# Margin notes on the dual-configuration identity

**The statement.** Probes 1, 2, 3, 4 touch a thin sheet in this order along a straight line, with gaps $p$, $q$, $r$ between neighbours. A current $I$ enters at the first-named current probe and leaves at the second. Define

$$R_a=\frac{V_2-V_3}{I}\ \ (\text{current }1\to4),\qquad R_b=\frac{V_2-V_4}{I}\ \ (\text{current }1\to3).$$

Then the sheet resistance $R_s$ satisfies

$$e^{2\pi R_a/R_s}-e^{2\pi R_b/R_s}=1 .$$

The premises are an infinite, homogeneous, isotropic, ohmic sheet with a potential uniform through its thickness, point contacts, a voltmeter that draws no current, and probes that stay in place between the two readings.

**On "infinite sheet": where does the logarithm's constant go?** Current $I$ entering at one point spreads over circles of circumference $2\pi\rho$, so the radial field is $R_sI/(2\pi\rho)$ and the potential is $-(R_sI/2\pi)\ln(\rho/\rho_0)$. The length $\rho_0$ is arbitrary. When an equal current leaves at a second point, the two terms in $\ln\rho_0$ cancel. With $d_{ij}$ the distance between probes $i$ and $j$, superposition gives

$$R_a=\frac{R_s}{2\pi}\ln A,\quad A=\frac{d_{13}d_{24}}{d_{12}d_{34}},\qquad R_b=\frac{R_s}{2\pi}\ln B,\quad B=\frac{d_{14}d_{23}}{d_{12}d_{34}} .$$

**On "smallest model": four sites and one displacement.** Take a model ruthenium liner on an insulator, with an assumed sheet resistance of 60 Ω. Three microcantilevers sit at their nominal places, and the second is displaced along the line by a fraction $u$ of the pitch, towards the third. In units of the pitch the sites are $0,\ 1+u,\ 2,\ 3$, with $-1<u<1$. With $\rho_0$ equal to the pitch, the sheet reduces to a four-by-four matrix:

$$V_i=-\frac{R_s}{2\pi}\sum_j L_{ij}I_j,\qquad
L=\begin{pmatrix}k&\ln(1+u)&\ln2&\ln3\\ \ln(1+u)&k&\ln(1-u)&\ln(2-u)\\ \ln2&\ln(1-u)&k&0\\ \ln3&\ln(2-u)&0&k\end{pmatrix}.$$

The diagonal entry $k$ stands for the potential of a contact due to its own current. It drops out of both readings because no probe carries current and senses voltage at once. The current vectors $(1,0,0,-1)$ and $(1,0,-1,0)$ give

$$A=\frac{2(2-u)}{1+u},\qquad B=\frac{3(1-u)}{1+u},\qquad A-B=\frac{1+u}{1+u}=1 .$$

The displacement changes both readings and leaves the identity intact.

**On the numbers.** The table compares two ways to evaluate the same readings. The equal-gap estimate sets $A=4$, its value at $u=0$, and returns $2\pi R_a/\ln4$. The last column solves the identity for $R_s$. Resistances are in Ω.

| $u$ | $A$ | $B$ | $R_a$ | $R_b$ | equal-gap estimate | root of the identity |
|---|---|---|---|---|---|---|
| $-1/3$ | 7 | 6 | 18.6 | 17.1 | 84.2 | 60 |
| $0$ | 4 | 3 | 13.2 | 10.5 | 60 | 60 |
| $1/5$ | 3 | 2 | 10.5 | 6.62 | 47.5 | 60 |
| $1/2$ | 2 | 1 | 6.62 | 0 | 30 | 60 |

Since $d(\ln A)/du=-3/2$ at $u=0$, the equal-gap estimate has a relative error of $-3u/(2\ln4)$ to first order. The last row has a closed solution: $R_b=0$ turns the identity into $e^{2\pi R_a/R_s}=2$, so $R_s=2\pi R_a/\ln2$.

**On the sign of $R_b$.** For $u>1/2$ the model has $B<1$, hence $R_b<0$. The sign belongs to the reading and must be kept; replacing $R_b$ by its magnitude breaks the identity.

**On "arbitrary gaps": what does the model leave out?** For general gaps,

$$A=\frac{(p+q)(q+r)}{pr},\qquad B=\frac{q(p+q+r)}{pr}.$$

Expanding the first numerator gives $(p+q)(q+r)=pr+q(p+q+r)$, so again $A-B=1$. This proves the general statement.

The model reaches every pair of readings that the general array can produce. As $u$ runs from $-1$ to $1$, its $B$ falls continuously from infinity to zero. Any positive $B$ therefore belongs to one displacement,

$$u=\frac{3-B}{3+B},$$

and $A=B+1$ then agrees as well. For example, gaps of 12 µm, 7 µm and 11 µm give $A=$ 2.59 and $B=$ 1.59. The one-displacement model gives the same pair at $u=$ 0.307. On the model liner the readings are $R_a=$ 9.09 Ω and $R_b=$ 4.43 Ω, and the identity returns 60 Ω.

**On "without knowledge of the gaps": how can two readings suffice?** Three gaps are unknown, but they enter through the single number $B$. The two readings thus fix two unknowns, $R_s$ and $B$. They do not fix the three gaps separately.

**On "so $R_s$ follows": is there one root?** Put $y=2\pi/R_s$ and $g(y)=e^{yR_a}-e^{yR_b}$. Because $A=B+1$ with $B>0$, the readings obey $R_a>0$ and $R_a>R_b$. The derivative is

$$g'(y)=R_ae^{yR_a}-R_be^{yR_b}>0\qquad(y\ge0).$$

If $R_b\le0$, the second term does not lower the sum. If $R_b>0$, both factors of the first product are at least as large as those of the second, and $R_a$ is strictly larger than $R_b$. Since $g(0)=0$ and $g$ grows without bound, $g(y)=1$ has one positive root.

**On a third reading.** Send current $1\to2$ and define $R_c=(V_4-V_3)/I$. The same matrix gives $2\pi R_c/R_s=\ln(A/B)$, so $R_c=R_a-R_b$. This reading tests the consistency of the data but supplies no further equation for $R_s$.

**On "collinear": what if the cantilever moves sideways?** Put probe 2 at distance $v$ from the line, in units of the pitch, with its position along the line unchanged. Now $d_{12}=d_{23}=\sqrt{1+v^2}$ and $d_{24}=\sqrt{4+v^2}$, so

$$A=2\sqrt{\frac{4+v^2}{1+v^2}},\qquad B=3,\qquad A-B<1\quad(v\ne0).$$

For $5v^2<7$ one still has $A>B$, and the monotonic $g$ applies. At the true $R_s$ it lies below 1, so the root $R^*$ of the identity lies below $R_s$. Expanding $A^{w}-3^{w}=1$ about $w=R_s/R^*=1$ gives

$$\frac{R^*}{R_s}=1-\frac{3}{2(4\ln4-3\ln3)}\,v^2+O(v^4).$$

At $v=1/5$ the full equation gives $R^*=$ 58.4 Ω for the model liner of 60 Ω. A displacement along the line thus causes no error in $R_s$, while a small sideways displacement causes one of second order.

The sheet resistance inferred from the readings is plotted against the displacement of probe 2, either along the line ($u$) or sideways ($v$), for the model liner of 60 Ω with the other three probes at their nominal places. For a displacement along the line, the root of the identity stays at the true value while the equal-gap estimate falls steeply through it. For a sideways displacement, the root leaves the true value with zero slope and bends below it on both sides.

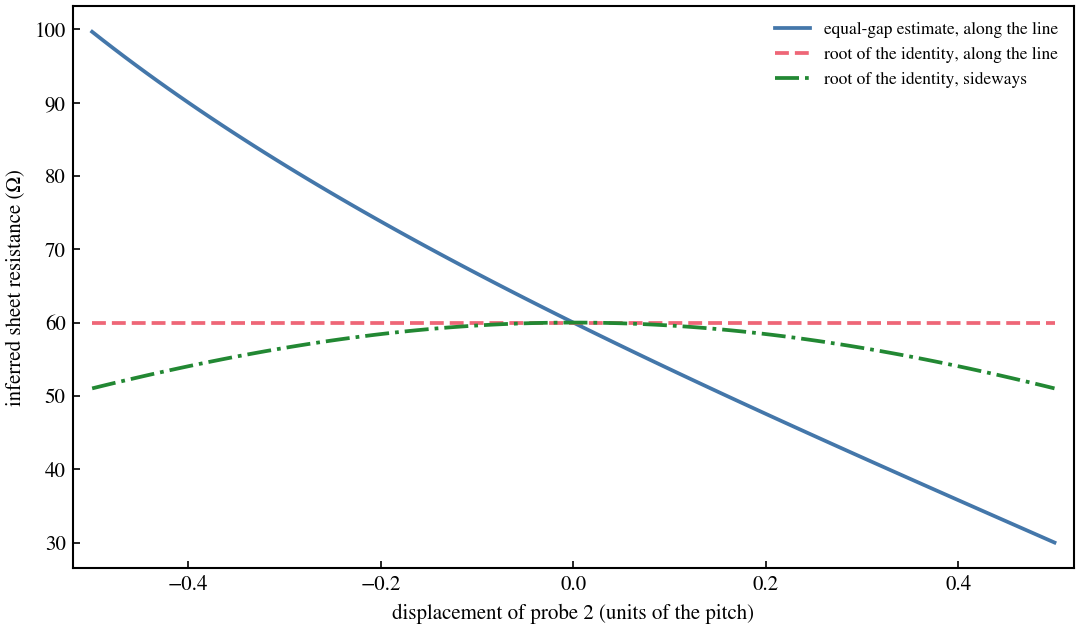

